# Why do interface states raise the subthreshold swing through $q^2D_{it}/C_{ox}$?

My device is a long-channel bulk silicon nMOSFET with 5 nm of $\mathrm{SiO_2}$ as gate dielectric, at 300 K. For weak inversion I have the formula

$$S=\ln(10)\,\frac{kT}{q}\left[1+\frac{C_D+C_{it}}{C_{ox}}\right],\qquad C_{it}=q^2D_{it}.$$

Why does $C_{it}$ add to $C_D$, and where does the factor $q^2$ come from? Can the formula also be obtained without differentiating the gate-voltage equation?

---

## Answer

Both capacitances describe charge that responds to the same surface potential, so they add. The first derivation below follows the gate voltage through Gauss's law. The second finds how much of a channel electron's image charge sits on the gate.

### Conventions and common premises

- $q>0$ is the elementary charge. All charges $Q$ and capacitances $C$ are per unit area.
- The substrate is uniformly doped p-type silicon with acceptor density $N_A$ and permittivity $\varepsilon_s$. Its bulk and the source are grounded.
- $\psi_s$ is the surface potential relative to the bulk, positive when the bands bend down.
- $D_{it}$ is the number of interface states per unit area and unit energy, uniform across the gap from $E_v$ to $E_c$.
- The gate is swept slowly enough for the states to stay in equilibrium with the Fermi level $E_F$. The oxide carries no current.
- The drain voltage $V_{DS}$ is small. With channel width $Z$, length $L$ and constant mobility $\mu_n$, the current is

$$I_D=\frac{Z}{L}\,\mu_n|Q_n|V_{DS},$$

where $Q_n$ is the charge of the channel electrons. The swing is the gate voltage per decade of current:

$$S=\frac{dV_G}{d\log_{10}I_D}=\ln(10)\,\frac{dV_G}{d\ln I_D}.$$

### Derivation 1: charge balance

**Current and surface potential.** The electron density at the surface is $n_0e^{q\psi_s/kT}$, where $n_0$ is the density in the neutral bulk. Give the electron layer an effective thickness $t$ that stays fixed during the sweep. Then

$$|Q_n|=q\,n_0\,t\,e^{q\psi_s/kT},\qquad \frac{d\ln I_D}{d\psi_s}=\frac{q}{kT}.$$

**Gate voltage.** Let $V_0$ be the work-function difference between gate and bulk silicon, divided by $q$. The gate charge is $C_{ox}(V_G-V_0-\psi_s)$, and it balances the charge on the silicon side:

$$V_G=V_0+\psi_s-\frac{Q_D+Q_{it}+Q_n}{C_{ox}}.$$

**Depletion charge.** In the depletion approximation, Poisson's equation gives a width $W$ and a charge

$$W=\sqrt{\frac{2\varepsilon_s\psi_s}{qN_A}},\qquad Q_D=-qN_AW=-\sqrt{2q\varepsilon_sN_A\psi_s}.$$

Its derivative defines the depletion capacitance:

$$C_D=-\frac{dQ_D}{d\psi_s}=\sqrt{\frac{q\varepsilon_sN_A}{2\psi_s}}=\frac{\varepsilon_s}{W}.$$

**Interface charge.** Let $E$ be the energy of a state at flat band. Band bending lowers it to $E-q\psi_s$, so its occupation is

$$f(E)=\frac{1}{1+e^{(E-q\psi_s-E_F)/kT}}.$$

Filling a state changes its charge by $-q$, whether it is a donor or an acceptor. Put the charge of the empty donors and any fixed interface charge into a constant $Q_0$:

$$Q_{it}=Q_0-q\int_{E_v}^{E_c}D_{it}\,f(E)\,dE.$$

Since $\partial f/\partial\psi_s=-q\,\partial f/\partial E$,

$$C_{it}=-\frac{dQ_{it}}{d\psi_s}=q^2D_{it}\,[f(E_v)-f(E_c)].$$

When the Fermi level at the surface is many $kT$ from both band edges, the bracket is set to 1 and $C_{it}=q^2D_{it}$. One factor $q$ converts potential to energy, which gives the number of states filled. The other converts that number to charge.

**Differentiation.** The channel electrons contribute $C_n=-dQ_n/d\psi_s=q|Q_n|/kT$. Weak inversion is the premise that $C_n$ may be dropped beside $C_{ox}+C_D+C_{it}$. What remains is

$$\frac{dV_G}{d\psi_s}=1+\frac{C_D+C_{it}}{C_{ox}}.$$

Dividing by $d\ln I_D/d\psi_s=q/kT$ and multiplying by $\ln(10)$ gives the formula for $S$. Since $C_D$ and $C_{it}$ are not negative and $C_{ox}$ is positive, $S\ge\ln(10)\,kT/q$.

### Derivation 2: the image charge of a channel electron

**A function for the stack.** Remove the channel electrons and place a uniform test charge $\sigma$ per unit area at the silicon surface. Consider

$$\Phi=-\tfrac12C_{ox}(V_G-V_0-\psi_s)^2+\Phi_D(\psi_s)+\Phi_{it}(\psi_s)+\sigma\psi_s,$$

taken at its stationary point in $\psi_s$. The two material terms follow from the depletion potential and from the statistics of the states.

For the depletion layer, take the stationary value of

$$\int_0^W\left[-\frac{\varepsilon_s}{2}\left(\frac{d\psi}{dx}\right)^2-qN_A\psi\right]dx .$$

With $\psi=\psi_s(1-x/W)^2$ the integral is

$$-\frac{2\varepsilon_s\psi_s^2}{3W}-\frac{qN_A\psi_sW}{3}.$$

It is stationary at $W^2=2\varepsilon_s\psi_s/(qN_A)$. For this width the profile obeys Poisson's equation $\varepsilon_s\psi''=qN_A$, so it is the stationary profile. Inserting $W$ gives

$$\Phi_D=-\tfrac23\sqrt{2q\varepsilon_sN_A}\,\psi_s^{3/2},\qquad -\Phi_D''=\frac{\varepsilon_s}{W}=C_D.$$

For independent interface states, the grand-canonical sum over empty and filled gives

$$\Phi_{it}=Q_0\psi_s-kT\int_{E_v}^{E_c}D_{it}\ln\!\left[1+e^{(E_F-E+q\psi_s)/kT}\right]dE.$$

Two derivatives produce the variance $f(1-f)$ of each occupation:

$$-\Phi_{it}''=\frac{q^2}{kT}\int_{E_v}^{E_c}D_{it}\,f(1-f)\,dE=q^2D_{it}=C_{it}.$$

The last step uses $f(1-f)=-kT\,\partial f/\partial E$ and a surface Fermi level many $kT$ from the band edges.

**A reciprocity relation.** Stationarity in $\psi_s$ reads

$$C_{ox}(V_G-V_0-\psi_s)+\Phi_D'+\Phi_{it}'+\sigma=0,$$

which is charge neutrality, with the first term as the gate charge $Q_G$. Because $\Phi$ is stationary in $\psi_s$, its derivatives at the stationary point come from the explicit variables:

$$\frac{\partial\Phi}{\partial\sigma}=\psi_s,\qquad \frac{\partial\Phi}{\partial V_G}=-Q_G.$$

The mixed second derivatives are equal, hence

$$\left(\frac{\partial\psi_s}{\partial V_G}\right)_{\sigma}=-\left(\frac{\partial Q_G}{\partial\sigma}\right)_{V_G}.$$

The gate's control of the surface potential therefore equals the share of a surface charge that is imaged on the gate.

**The share.** Add $d\sigma$ at fixed $V_G$, and let the surface potential change by $d\psi_s$. The gate, the depletion layer and the interface states respond with $-C_{ox}d\psi_s$, $-C_Dd\psi_s$ and $-C_{it}d\psi_s$. Their sum must cancel $d\sigma$, so

$$-\frac{\partial Q_G}{\partial\sigma}=\frac{C_{ox}}{C_{ox}+C_D+C_{it}}.$$

**The electron population.** From $\partial\Phi/\partial\sigma=\psi_s$, the reversible work of adding one electron to a large area $A$ at fixed gate voltage is

$$w=\lim_{A\to\infty}A\left[\Phi(V_G,-q/A)-\Phi(V_G,0)\right]=-q\psi_s .$$

Dilute channel electrons in equilibrium with the source have a sheet density $N_s=N_0e^{-w/kT}$, where $N_0$ is independent of gate voltage. The limit of small density sets $\sigma\to0$ in the response. Since $I_D\propto N_s$,

$$\frac{d\ln I_D}{dV_G}=\frac{q}{kT}\,\frac{\partial\psi_s}{\partial V_G}=\frac{q}{kT}\,\frac{C_{ox}}{C_{ox}+C_D+C_{it}}.$$

The inverse, times $\ln(10)$, is again

$$S=\ln(10)\,\frac{kT}{q}\left[1+\frac{C_D+C_{it}}{C_{ox}}\right].$$

Here the lower bound has a direct meaning: the gate carries at most the whole image charge.

### Numbers for your stack

For silicon I use the compiled values 11.7 for the static dielectric constant (Ioffe Institute) and 1.12 eV for the gap (Dahvyd Wing 2021), both at 300 K. The rest is a model with these assumed parameters:

- oxide relative permittivity 4
- $N_A$ = 10¹⁷ cm⁻³
- intrinsic density $n_i$ = 10¹⁰ cm⁻³, with the intrinsic level at midgap
- $\psi_s$ = 0.6 V
- $D_{it}$ = 10¹² eV⁻¹ cm⁻²

| Quantity of the model | Value |
|---|---|
| Depletion width $W$ | 88.1 nm |
| $C_D/C_{ox}$ | 0.166 |
| $C_{it}/C_{ox}$ | 0.226 |
| Gate's share of the image charge | 0.718 |
| $\ln(10)\,kT/q$ | 59.5 mV per decade |
| $S$ with $D_{it}=0$ | 69.4 mV per decade |
| $S$ with the assumed $D_{it}$ | 82.9 mV per decade |

The interface states thus add 13.5 mV per decade in this model. For the unit conversion, a density given per eV must be converted to per joule before it is multiplied by $q^2$ in SI units.

Your oxide of 5 nm is compared here with one half as thick and one twice as thick, through the swing $S$ as a function of $D_{it}$, at 300 K with $N_A$ = 10¹⁷ cm⁻³, $\psi_s$ = 0.6 V and the same oxide permittivity. Each swing rises linearly with $D_{it}$, more steeply for a thicker oxide because $C_{ox}$ is smaller. Even at $D_{it}=0$ the lines stay above $\ln(10)\,kT/q$, by the contribution of $C_D$.

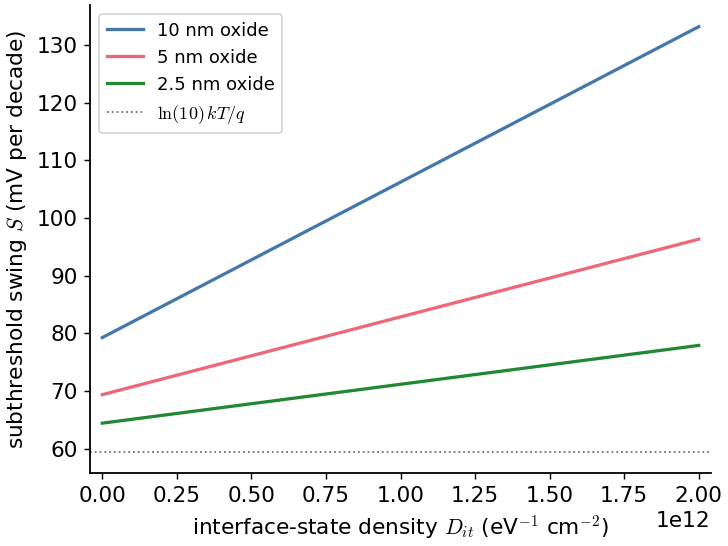

The bulk Fermi potential $\phi_F=(kT/q)\ln(N_A/n_i)$ is 0.417 V, so $\psi_s$ lies between $\phi_F$ and $2\phi_F$. At the surface, $E_F$ is 0.183 eV above midgap, and the bracket $f(E_v)-f(E_c)$ falls short of 1 by 4.7 × 10⁻⁷.

### What each route assumes

**Both routes** use the common premises above, Boltzmann statistics for the channel electrons, the depletion approximation and a surface potential that is uniform across the gate area.

**Derivation 1** needs the charges as differentiable functions of $\psi_s$, a fixed layer thickness $t$, and a small $C_n$. With $n_0=n_i^2/N_A$ and the thickness estimated below, $C_n/(C_{ox}+C_D+C_{it})$ is 1.4 × 10⁻⁵ in the model.

**Derivation 2** needs equilibrium, so that the states have a grand-canonical function and the insertion work is reversible. It also needs dilute channel electrons and a fixed $N_0$, which plays the part of $n_0t$.

The fixed thickness can be relaxed. Let the potential fall linearly across the electron layer with the depletion field $E_s=qN_AW/\varepsilon_s$. Integrating the Boltzmann density over depth gives $t=kT/(qE_s)$, which varies as $\psi_s^{-1/2}$. Then

$$\frac{d\ln|Q_n|}{d\psi_s}=\frac{q}{kT}-\frac{1}{2\psi_s},\qquad S_t=\frac{S}{1-kT/(2q\psi_s)}.$$

In the model this raises the swing from 82.9 to 84.7 mV per decade. For $\psi_s>kT/(2q)$ the denominator lies between 0 and 1, so $S_t>S$ and the lower bound $\ln(10)\,kT/q$ still holds.